# Testing the Slater integral of oxygen against its spectrum

The two orientations of a ³P atom, $M_L=0$ and $|M_L|=1$, must have equal energy. With common radial functions their Hartree energies differ by $3F^2/50$, where $F^2$ is the quadrupole Slater integral of the open p shell, and exchange has to cancel that difference. The black line is this requirement. The orange points show what LSDA supplies for pseudo-atoms with frozen orbitals, so each vertical stem is a false splitting of the term.

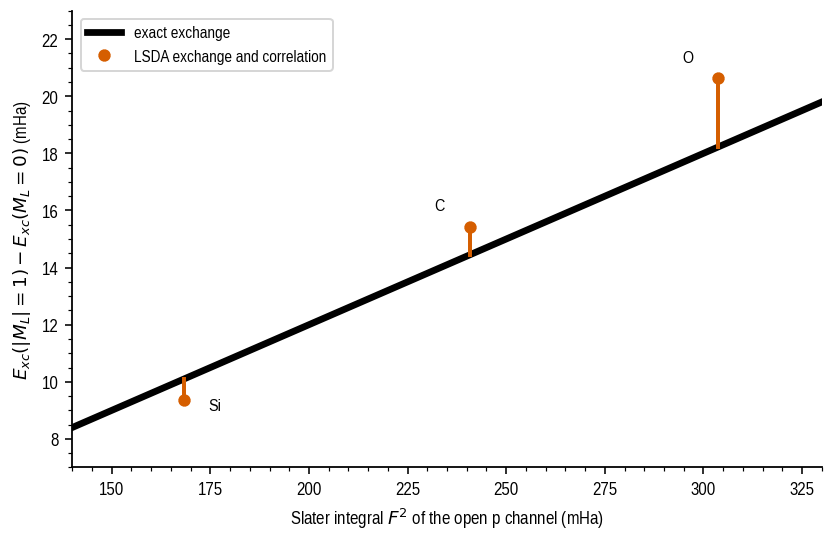

The same integral sets an interval that spectroscopy can measure. For a single p² or p⁴ configuration,

$$E(^1D)-E(^3P)=\frac{6F^2}{25},$$

four times the height of the black line. At carbon the line stands near 14.5 mHa, which predicts an interval of about 58 mHa, or 1.6 eV.

**Start with the atom that has the longest stem.** It also offers the cleaner test. Within the n = 2 shell, 2s²2p⁴ can mix with 2p⁶, which contains only ¹S, so this mixing leaves the ¹D–³P interval alone. In carbon, 2p⁴ contains all three terms of 2s²2p² and can shift each of them.

**Steps**

1. Recompute $F^2$ with all-electron radial functions, since pseudo-orbitals differ from them near the nucleus.
2. Take the measured ³P levels, average them with weights $2J+1$ to remove first-order spin-orbit splitting, and subtract the average from ¹D.
3. Divide the interval by four and mark it on the vertical axis at the recomputed $F^2$.

**Reading the result**

Compare the new mark's distance from the line with the length of the oxygen stem. If it is clearly shorter, the single-configuration formula describes the real interval, on this scale, better than LSDA keeps the orientations degenerate. If it is longer, correlation beyond one configuration, or unsuitable radial functions, must be examined next; a configuration-interaction calculation with the same orbitals would help separate them. Neither outcome excuses the stem, because the degeneracy is required by symmetry.